# Minimal-basis H₂ and its Dyson equation: margin comments on limits and scaling

### 1. Beside the symbols

Two equal nuclei are fixed a distance $R$ apart, and two electrons move under the nonrelativistic Coulomb Hamiltonian. Energies are in hartree ($E_\mathrm h$) and lengths in bohr ($a_0$). The nuclear repulsion is omitted because it cancels from energy differences at fixed $R$. The basis holds one real, normalized 1s function on each nucleus, $\chi_A$ and $\chi_B$, with overlap $s$; it serves the molecule and its ions alike. Inversion symmetry fixes the restricted Hartree–Fock orbitals,

$$\phi_{1}=\frac{\chi_A+\chi_B}{\sqrt{2(1+s)}},\qquad \phi_{2}=\frac{\chi_A-\chi_B}{\sqrt{2(1-s)}}.$$

The one-electron Hamiltonian is diagonal in them, with elements $h_{11}$ and $h_{22}$. Let $(pq|p'q')$ be the Coulomb energy between the charge clouds $\phi_p\phi_q$ and $\phi_{p'}\phi_{q'}$. Integrals in which $\phi_2$ occurs an odd number of times vanish by parity. There remain $J_{11}=(11|11)$, $J_{22}=(22|22)$, $J_{12}=(11|22)$ and $K=(12|12)>0$. With $\phi_1$ doubly occupied, the orbital energies are

$$\varepsilon_1=h_{11}+J_{11},\qquad \varepsilon_2=h_{22}+2J_{12}-K.$$

Define three differences,

$$g=h_{22}-h_{11},\qquad b=2J_{12}-K-J_{11},\qquad c=\tfrac12(J_{22}-J_{11}),$$

and from them two gaps, both taken to be positive:

$$d=\varepsilon_2-\varepsilon_1=g+b,\qquad \Delta=g+c. \tag{1}$$

The neutral molecule is in its lowest singlet state of even parity. The ionization energy IP is the energy of the even cation state minus that of this singlet. Green's functions refer to one spin direction and to real $\omega$ away from their poles.

### 2. Beside the self-energy: why one term survives

With occupied spin orbitals $i,i'$, empty ones $r,r'$ and antisymmetrized integrals, the second-order self-energy on the Hartree–Fock reference is

$$\Sigma^{(2)}_{pp}=\frac12\sum_{irr'}\frac{|\langle pi\|rr'\rangle|^2}{\omega+\varepsilon_i-\varepsilon_r-\varepsilon_{r'}}+\frac12\sum_{ii'r}\frac{|\langle pr\|ii'\rangle|^2}{\omega+\varepsilon_r-\varepsilon_i-\varepsilon_{i'}}.$$

Take $p=1{\uparrow}$. In the first sum $r,r'$ must be the two spin orbitals of $\phi_2$, and $i=1{\downarrow}$. The integral has magnitude $K$, and the two orderings of $r,r'$ cancel the factor ½. The second sum contains $(11|12)=0$. Parity also removes $\Sigma_{12}$, so the Dyson equation separates:

$$G_{11}^{-1}=\omega-\varepsilon_1-\Sigma_{11},\qquad \Sigma^{(2)}_{11}=\frac{K^2}{\omega+\varepsilon_1-2\varepsilon_2}. \tag{2}$$

With $x=\omega-\varepsilon_1$ the poles obey $x(x-2d)=K^2$, whence

$$\omega_\mp=\varepsilon_1+d\mp\sqrt{d^2+K^2}.$$

Two functions of a general gap $D$ carry the rest of the discussion:

$$F(D)=\sqrt{D^2+K^2}-D,\qquad n(D)=\frac12\left(1-\frac{D}{\sqrt{D^2+K^2}}\right). \tag{3}$$

The lower root tends to $\varepsilon_1$ as $K\to0$ and is the ionization pole. Its residue $(1-\partial_\omega\Sigma^{(2)}_{11})^{-1}$ equals $1-n(d)$, and the upper root has the remaining weight $n(d)$. Thus

$$\mathrm{IP}^{(2)}=-\varepsilon_1+F(d). \tag{4}$$

### 3. Beside the full solution: why the same square root returns

The even singlets are the determinants $|1\bar1\rangle$ and $|2\bar2\rangle$, a bar marking spin down. Their energies are $E_\mathrm{HF}=2h_{11}+J_{11}$ and $2h_{22}+J_{22}=E_\mathrm{HF}+2\Delta$, and their coupling is $K$. Full configuration interaction (FCI) in this basis therefore gives $E_\mathrm{corr}(E_\mathrm{corr}-2\Delta)=K^2$. This is the quadratic of comment 2 with $d$ replaced by

$$\Delta=d+K+\tfrac12(J_{11}+J_{22}-4J_{12}).$$

The lower state has the energy $E_0=E_\mathrm{HF}+E_\mathrm{corr}$, with $E_\mathrm{corr}=-F(\Delta)$, and the wave function

$$\Psi=\sqrt{1-n(\Delta)}\,|1\bar1\rangle-\sqrt{n(\Delta)}\,|2\bar2\rangle.$$

The even cation has one electron and one orbital available to it, so its energy is $h_{11}$, with neither relaxation nor correlation. Hence

$$\mathrm{IP}=h_{11}-E_0=-\varepsilon_1-E_\mathrm{corr}=-\varepsilon_1+F(\Delta). \tag{5}$$

Since $\partial F/\partial D=-2n$, the error of second order is

$$\delta=\mathrm{IP}-\mathrm{IP}^{(2)}=2\int_\Delta^d n(D)\,\mathrm dD. \tag{6}$$

For $d>\Delta$, the bounds $0<n<\frac12$ give $0<\delta<d-\Delta$. The error can be small for two separate reasons: little weight leaves the main pole, or the two gaps differ little.

### 4. Beside the replacement of $d$ by $\Delta$: what it leaves out

Write $n=n(\Delta)$ and $S=\sqrt{\Delta^2+K^2}$ in this comment. Removing the electron $1{\uparrow}$ from $\Psi$ gives the even cation with weight $1-n$. Adding it gives $|12\bar2\rangle$ with weight $n$. This determinant is an eigenstate, since no other has its electron number, parity and spin projection. Its energy is

$$h_{11}+2h_{22}+J_{22}+2J_{12}-K=E_\mathrm{HF}+2\Delta+\varepsilon_1+b.$$

The Lehmann representation then reads

$$G_{11}=\frac{1-n}{x-\Delta+S}+\frac{n}{x-\Delta-S-b}.$$

The upper pole describes electron attachment. Putting $\Delta$ for $d$ in the second-order result reproduces the lower pole and both weights, but misses the term $b$ in the upper pole. Inverting $G_{11}$, with $n(1-n)=K^2/4S^2$, gives the FCI self-energy:

$$\Sigma_{11}=nb+\frac{K^2\,(1+b/2S)^2}{x-2\Delta-(1-n)b}. \tag{7}$$

It differs from (2) by a constant, a changed pole strength and a changed pole position.

The ionization satellite belongs to $G_{22}$. In FCI, removal of an electron from $\phi_2$ leaves the odd cation of energy $h_{22}$, so the satellite lies $g$ above the main ionization energy and has weight $n(\Delta)$. In second order, $\Sigma^{(2)}_{22}=K^2/(\omega+\varepsilon_2-2\varepsilon_1)$ gives a lower root $\varepsilon_1-\sqrt{d^2+K^2}$ of weight $n(d)$. Its distance from the main line is $d$.

### 5. Beside the units: how many parameters there are

Let each nucleus have charge $Z$, and assume 1s functions proportional to $e^{-Zr/a_0}$. Measuring lengths in $a_0/Z$ makes the kinetic energy and nuclear attraction proportional to $Z^2E_\mathrm h$, and the electron repulsion proportional to $ZE_\mathrm h$. Every electronic energy is therefore $Z^2E_\mathrm h$ times a function of two pure numbers,

$$\rho=ZR/a_0,\qquad \lambda=1/Z.$$

For H₂, $\lambda=1$ and $\rho$ is the distance in bohr.

A second reduction follows from (3). The function $F$ is homogeneous of degree one in $D$ and $K$, and $n$ is homogeneous of degree zero. Both $F/K$ and $n$ thus depend on the single ratio $y=K/D$. Second order and FCI lie on the same curve, at the two points

$$y_d=K/d,\qquad y_\Delta=K/\Delta.$$

### 6. Beside the square root: two regimes

For weak mixing, $y\ll1$, the binomial series gives

$$F=\frac{K^2}{2D}-\frac{K^4}{8D^3}+\dots,\qquad n=\frac{y^2}{4}-\frac{3y^4}{16}+\dots$$

The shift from the Koopmans value $-\varepsilon_1$ is quadratic in $K$, and the main pole keeps nearly all the weight. For strong mixing, $y\gg1$,

$$F=K-D+\frac12\frac{D^2}{K}-\dots,\qquad n=\frac12-\frac1{2y}+\frac1{4y^3}-\dots$$

The shift is now linear in $K$, and the two poles approach equal weights.

The branch points of $\sqrt{1+y^2}$ are at $y=\pm i$. The first pair of series therefore converges for $y<1$ and the second for $y>1$. This defines the crossover $y=1$, at which $F/K=\sqrt2-1$ and the main pole has the weight 0.854.

### 7. Beside the word "solve": three different answers

The quadratic can be written $F=K^2/(2d+F)$, where $F=F(d)$. Evaluating the self-energy at $\omega=\varepsilon_1$ (on shell), or linearizing it about that point, gives instead

$$F_\mathrm{os}=\frac{K^2}{2d},\qquad F_\mathrm{lin}=\frac{F_\mathrm{os}}{1+K^2/4d^2}=\frac{K^2}{2d+F_\mathrm{os}}.$$

Because $F>0$, the quadratic implies $F<F_\mathrm{os}$, and inserting this bound into it implies $F>F_\mathrm{lin}$. The two shortcuts bracket the root.

For $y_d\ll1$ all three share the term $K^2/2d$, and $F_\mathrm{lin}$ also has the correct next term, $-K^4/8d^3$. For $d\to0$ at fixed $K$ they separate: $F_\mathrm{os}$ diverges, $F$ tends to $K$, and $F_\mathrm{lin}=2d\,(1-4/y_d^2+\dots)$ vanishes.

### 8. Beside the integrals: their dependence on distance

For H₂ take $\chi=e^{-r}/\sqrt\pi$, with an assumed exponent of 1 per bohr at every $R$. All numbers below belong to this model. The overlap and the attraction integrals $j=\langle\chi_A|r_B^{-1}|\chi_A\rangle$ and $k=\langle\chi_A|r_B^{-1}|\chi_B\rangle$ are

$$s=e^{-R}\left(1+R+\frac{R^2}3\right),\quad j=\frac1R-e^{-2R}\left(1+\frac1R\right),\quad k=e^{-R}(1+R).$$

The repulsion integrals over atomic functions are $U=(AA|AA)=5/8$ and

$$V=(AA|BB)=\frac1R-e^{-2R}\left(\frac1R+\frac{11}8+\frac{3R}4+\frac{R^2}6\right),$$

$$L=(AA|AB)=e^{-R}\left(R+\frac18+\frac5{16R}\right)-e^{-3R}\left(\frac18+\frac5{16R}\right),$$

together with Sugiura's exchange integral $X=(AB|AB)$,

$$5X=e^{-2R}\left(\frac{25}8-\frac{23R}4-3R^2-\frac{R^3}3\right)+\frac6R\left[s^2(\gamma+\ln R)+\bar s^2\,\mathrm{Ei}(-4R)-2s\bar s\,\mathrm{Ei}(-2R)\right].$$

Here $\bar s=e^{R}(1-R+R^2/3)$, $\gamma$ is Euler's constant and Ei is the exponential integral. Each $\chi$ is an eigenfunction of its own atom with energy $-\frac12$. Expanding $\phi_1$ and $\phi_2$, with the upper signs for orbital 1, gives

$$h_{pp}=-\frac12-\frac{j\pm k}{1\pm s},\qquad J_{pp}=\frac{U+V\pm4L+2X}{2(1\pm s)^2},$$

$$J_{12}=\frac{U+V-2X}{2(1-s^2)},\qquad K=\frac{U-V}{2(1-s^2)}. \tag{8}$$

### 9. Beside the limit $R\to0$

The denominators containing $1-s$ vanish here, so the numerators must be expanded too. With remainders of order $R^4$,

$$s=1-\frac{R^2}6,\qquad j-k=-\frac{R^2}6+\frac{R^3}3,$$

$$V=\frac58-\frac{R^2}{12},\qquad L=\frac58-\frac{7R^2}{48},\qquad X=\frac58-\frac{R^2}4.$$

Also $j+k=2+O(R^2)$. Then (8) gives $g=2-2R$, $J_{11}=J_{12}=5/8$ and $K=1/8$, each with a remainder of order $R^2$. Consequently

$$d=\frac52-2R+O(R^2),\qquad y_d=\frac1{20}+\frac R{25}+O(R^2).$$

For $J_{22}$, note that $\chi_A-\chi_B$ becomes proportional to the derivative of $\chi$ along the bond. Thus $\phi_2\to\sqrt3\cos\theta\,\chi$, with $\theta$ measured from the bond axis, and its density is $\chi^2[1+2P_2(\cos\theta)]$, where $P_2$ is the Legendre polynomial. The spherical part reproduces $J_{11}$. The quadrupole term of $1/r_{12}$, with $t$ the ratio of the smaller to the larger electron radius, supplies

$$c\to\frac{48}{25}\int_0^1\frac{t^4\,\mathrm dt}{(1+t)^5}=\frac2{25}\left(24\ln2-\frac{131}8\right).$$

So $\Delta\to2+c$ and $y_\Delta$ tends to 0.0619. Both ratios approach finite values in the weak-mixing regime, and the error (6) tends to 7.4 × 10⁻⁴ hartree.

### 10. Beside the limit $R\to\infty$

First drop all exponentially decaying terms. Then $s$, $k$, $L$ and $X$ vanish, $j=V=1/R$, and all three $J$ integrals equal $(U+1/R)/2$. It follows that

$$g=c=\Delta=0,\qquad d=b=\frac1R,\qquad K=\frac12\left(U-\frac1R\right),\qquad \varepsilon_1=-\frac12+K.$$

The Hartree–Fock gap closes as a power of $R$, and at this level it consists entirely of electron repulsion. With $F(0)=K$, equation (5) gives $\mathrm{IP}=\frac12$, the value for the separate atom. The four approximations behave as follows:

$$-\varepsilon_1=\frac3{16}+\frac1{2R},\qquad -\varepsilon_1+F_\mathrm{lin}=\frac3{16}+\frac5{2R}+O(R^{-3}),$$

$$-\varepsilon_1+F_\mathrm{os}=\frac{U^2R}8+\frac12-\frac{3U}4+O(R^{-1}),$$

$$\mathrm{IP}^{(2)}=\frac12-\frac1R+\frac1{UR^2}+O(R^{-3}). \tag{9}$$

The Dyson root reaches the atomic limit, although $y_d=(UR-1)/2$ diverges. The reason is visible in (7), which becomes

$$\Sigma_{11}=\frac1{2R}+\frac{U^2/4}{x-1/(2R)},$$

while $\Sigma^{(2)}_{11}=K^2/(x-2/R)$. Both tend to $U^2/4x$, and they differ at order $1/R$. Likewise the second-order weight of the main pole approaches its limit as $\frac12+1/(UR)$.

Now restore the terms linear in $e^{-R}$. The sign $\simeq$ omits terms of order $e^{-2R}$ times powers of $R$ and $\ln R$. From (8),

$$g\simeq2\left(k-\frac sR\right),\qquad c\simeq s\left(U+\frac1R\right)-2L,$$

$$\Delta\simeq e^{-R}\left(\frac{5R^2}{24}+\frac{7R}{24}+\frac{11}8-\frac{13}{8R}\right). \tag{10}$$

Hence $y_\Delta$ grows as $3e^R/2R^2$, whereas $y_d$ grows linearly. To the same order, $\varepsilon_1\simeq-\frac12+K-\frac g2-c$ and $F(\Delta)\simeq K-\Delta$, so that

$$\mathrm{IP}\simeq\frac12-\frac g2\simeq\frac12-e^{-R}\left(\frac{2R}3-\frac1R\right). \tag{11}$$

The FCI ionization energy of the model approaches its limit exponentially. The term $-1/R$ in (9) is therefore an error of second order: $\delta\sim1/R$, which asymptotically saturates the bound $d-\Delta$ of comment 3.

### 11. Beside the stretched molecule

At $R$ = 5 bohr the overlap is 0.0966, and (8) gives the following energies in hartree.

| Quantity | Value | Quantity | Value |
|---|---|---|---|
| $h_{11}$ | -0.7192 | $\varepsilon_1$ | -0.3151 |
| $h_{22}$ | -0.6766 | $\varepsilon_2$ | -0.0665 |
| $J_{11}$ | 0.4041 | $g$ | 0.0426 |
| $J_{22}$ | 0.4240 | $b$ | 0.2060 |
| $J_{12}$ | 0.4124 | $d$ | 0.2487 |
| $K$ | 0.2147 | $\Delta$ | 0.0526 |

The ratios are $y_d$ = 0.864 and $y_\Delta$ = 4.08. They lie on opposite sides of the crossover: second order is still in the weak-mixing regime, while the FCI state is strongly mixed.

| Treatment | Ionization energy (hartree) | (eV) |
|---|---|---|
| Koopmans | 0.3151 | 8.57 |
| Linearized | 0.3933 | 10.70 |
| Dyson root (4) | 0.3950 | 10.75 |
| On shell | 0.4078 | 11.10 |
| FCI (5) | 0.4836 | 13.16 |

The Dyson root recovers 47 percent of the FCI correction to the Koopmans value and leaves an error of 2.41 eV. It gives the main pole a weight of 0.878, against 0.619 in FCI. It places the satellite 6.77 eV from the main line, against 1.16 eV. The constant $nb$ of (7), absent in second order, is 2.14 eV.

The three strong-mixing terms of comment 6 give $F(\Delta)$ as 0.1686 hartree, against the full 0.1685. The two weak-mixing terms give $F(d)$ as 0.0754 hartree, against 0.0799. The long-distance forms (10) and (11) give 0.0520 and 0.4789 hartree for $\Delta$ and IP.

### 12. Beside the coupling strength

Hold $\rho$ fixed and treat $\lambda$ as a continuous factor on the electron repulsion. The orbitals do not change, because symmetry fixes them. With $g$, $b$, $c$ and $K$ denoting their values at $\lambda=1$, all taken positive, and energies in units of $Z^2E_\mathrm h$,

$$y_d=\frac{\lambda K}{g+\lambda b},\qquad y_\Delta=\frac{\lambda K}{g+\lambda c}.$$

For small $\lambda$ both shifts begin as $\tfrac12(\lambda K)^2/g$. Expanding the denominators of the weak-mixing term gives their difference,

$$\delta=\frac{K^2(b-c)}{2g^2}\,\lambda^3+O(\lambda^4).$$

Solving the Dyson equation generates all powers of $\lambda$, yet for $b\ne c$ the result is in error at third order.

For large $\lambda$ the ratios saturate:

$$y_d=\frac Kb\left(1-\frac g{\lambda b}+\dots\right),\qquad y_\Delta=\frac Kc\left(1-\frac g{\lambda c}+\dots\right).$$

Strong repulsion at fixed distance thus differs from dissociation, in which both ratios diverge. At $\rho$ = 5 the limits are 1.04 and 21.5. The crossover $y_\Delta=1$ lies at $\lambda=g/(K-c)$, which is 0.208. The crossover $y_d=1$ requires $K>b$ and lies at $\lambda=g/(K-b)$, which is 4.9. The hydrogen molecule, with $\lambda=1$, falls between them.

### 13. Beside the crossovers in distance

The Møller–Plesset expansion of $E_\mathrm{corr}$ supplies a third criterion. Keep the Fock operator of H₂ fixed and multiply the remainder of the Hamiltonian by $\mu$. Half the separation of the two determinants is then $d-\mu(d-\Delta)$, and their coupling is $\mu K$. The eigenvalues contain

$$\sqrt{[d-\mu(d-\Delta)]^2+(\mu K)^2},$$

with branch points at $\mu=d/(d-\Delta\pm iK)$. The radius of convergence is

$$\mu_c=\frac{d}{\sqrt{(d-\Delta)^2+K^2}}.$$

It exceeds 1 when $K^2<\Delta(2d-\Delta)$, and by comment 10 it falls as $2/(UR)$ at long distance. At 5 bohr it is 0.855, so the series diverges at the physical value $\mu=1$, even though $y_d<1$.

Solving the three conditions numerically with (8) gives, in order of increasing distance:

- $y_\Delta=1$ at 3.20 bohr, where the FCI state passes into strong mixing;
- $\mu_c=1$ at 4.39 bohr, where the Møller–Plesset series reaches its limit of convergence;
- $y_d=1$ at 5.42 bohr, where the second-order poles pass into strong mixing.

The power-law form $y_d=(UR-1)/2$ estimates the last distance as $3/U$, or 4.8 bohr. The table follows the model through these crossovers, with energies in hartree.

| $R$ (bohr) | $y_d$ | $y_\Delta$ | $-\varepsilon_1$ | $\mathrm{IP}^{(2)}$ | IP |
|---|---|---|---|---|---|
| 1 | 0.105 | 0.158 | 0.698 | 0.705 | 0.708 |
| 3 | 0.354 | 0.852 | 0.424 | 0.453 | 0.488 |
| 5 | 0.864 | 4.08 | 0.315 | 0.395 | 0.484 |
| 8 | 1.91 | 44.3 | 0.254 | 0.405 | 0.498 |
| 12 | 3.24 | 1270 | 0.229 | 0.429 | 0.500 |

The two ways of making the error (6) small act at opposite ends. At short distance the integrand $n$ is small, and at long distance the interval $d-\Delta$ shrinks as $1/R$. Between them the error passes through a maximum of 2.68 eV at 6.4 bohr. The molecule at 5 bohr carries 90 percent of this maximum.

The five treatments nearly agree at short distance and fan out as the bond stretches: FCI settles quickly at the atomic value $\frac12$ and the Dyson root turns slowly back toward it, while the on-shell value overshoots and the linearized and Koopmans values keep falling. The curves are the ionization energies against $R$ at the fixed exponent of 1 per bohr, with the crossovers $y_\Delta=1$ and $y_d=1$ marked by vertical lines.

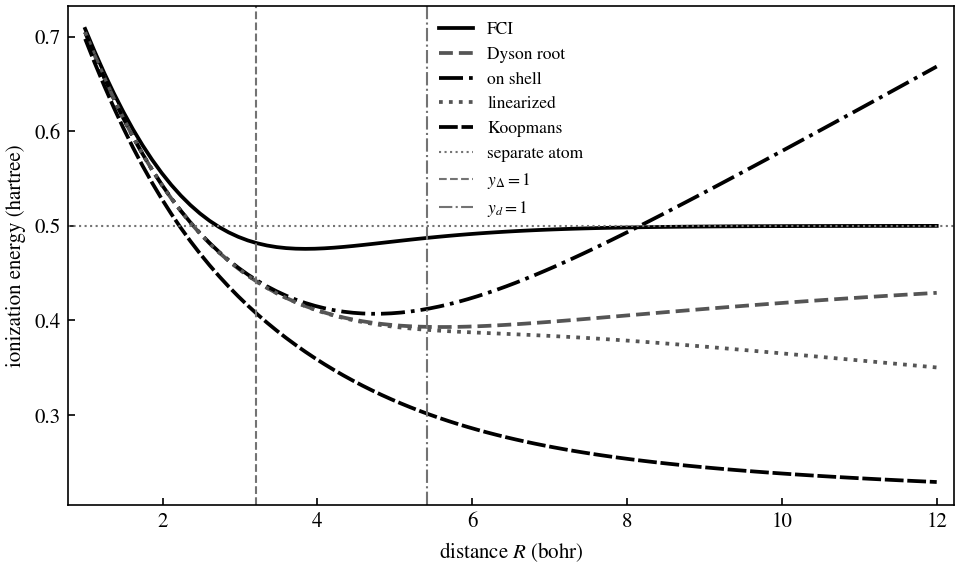

